# Survival of a chip during wiring

A chip acquires its copper wiring level by level. Each level adds critical area, the area in which a defect causes an open or a short, and a single such fatal defect ruins the chip. The progress of one chip can therefore be measured by the critical area $A$ completed so far, and its state by the probability $Y(A)$ that it is still good.

The example is a model process with a mean of $D=2$ fatal defects per cm² and no other causes of loss. Each chip keeps one defect density through all its levels, and defects fall on it independently. Between chips the density varies according to a gamma distribution, whose shape parameter $\alpha$ is small when defects are strongly clustered on few chips. The figure shows $Y(A)$ for three values of $\alpha$ and for the Poisson case, where all chips have the same density.

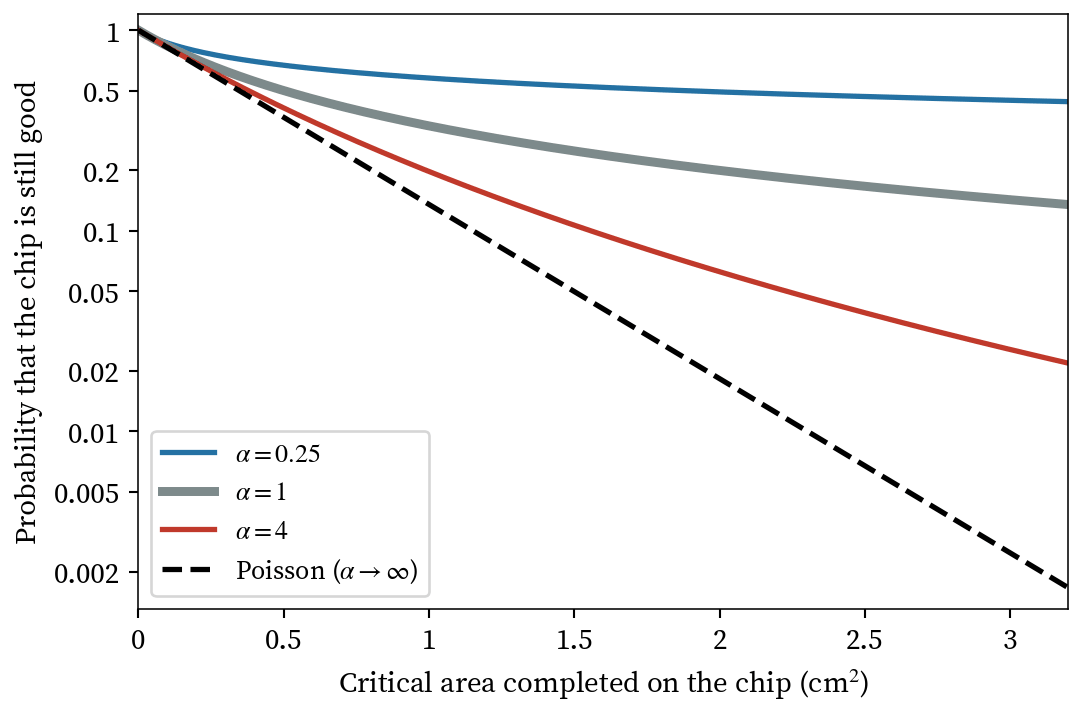

**The first levels.** All four curves leave the upper left corner with the same slope. Nothing is yet known about the chip, so its risk is set by the mean density alone, however unevenly the defects are shared out.

**The middle of the stack.** Suppose that the chip belongs to the process with $\alpha=1$ (thick grey curve) and is still good at 0.5 cm². Its chance of remaining good up to 2 cm² is the height of the curve at 2 cm² divided by its height at 0.5 cm², which gives 0.4. In the Poisson case, past survival carries no information. The chance of passing any further 1.5 cm² is then simply the height of the dashed line at 1.5 cm², a value eight times smaller.

**The late levels.** On the logarithmic axis, the steepness of a curve, $h=-d\ln Y/dA$, gives the risk per unit area that a surviving chip meets next. This is also the mean defect density of the chips that are still good. Between 1.5 and 2.5 cm² the grey curve falls by a factor of about 1.5, so $h\approx\ln 1.5\approx0.4$ per cm², one fifth of the initial value. Yet no chip has become cleaner. Chips with a high density have mostly failed, and a chip that is still good at this stage probably had a low density from the start. The curvature records this selection.

A ruler shows how soon the selection acts. The dashed line reaches 0.05 at 1.5 cm². Lay the ruler from the upper left corner to 0.05 at 3 cm², which is half as steep, and slide it downwards without turning it until it only just touches a coloured or grey curve from below. At the point of contact the risk has halved. The red curve ($\alpha=4$) is touched near 2 cm², the grey one near 0.5 cm², and the blue one ($\alpha=0.25$) within its short initial drop. Strong clustering thus concentrates the sorting in the first levels, and a chip that passes them has good prospects. The three contacts follow one rule, which the gamma distribution supplies:

$$h(A)=\frac{D}{1+DA/\alpha},$$

so that the risk halves at $A=\alpha/D$.

**Selection or a cleaner process.** A bent survival curve does not by itself prove clustering. Identical chips would follow the same curve if the later levels were made with fewer defects, in just the proportion given by $h(A)$. The failed chips decide between the two explanations, provided that they are processed to the end and their defects are still counted. Under selection, the density averaged over all chips, good and failed, stays at 2 per cm² from the first level to the last. In a process that becomes cleaner, this average falls along with the risk.

**Memory between levels.** The survivor's advantage depends on the chip keeping its density. If instead each successive square centimetre received a fresh density, drawn independently from the distribution with $\alpha=1$, every such step would multiply the survival probability by the height of the grey curve at 1 cm², which is $1/3$. After 2 cm² it would be $1/9$, clearly below the grey curve at that point. A value of $\alpha$ found for a small area can therefore be carried over unchanged to a larger one only if the density is common to the whole of it.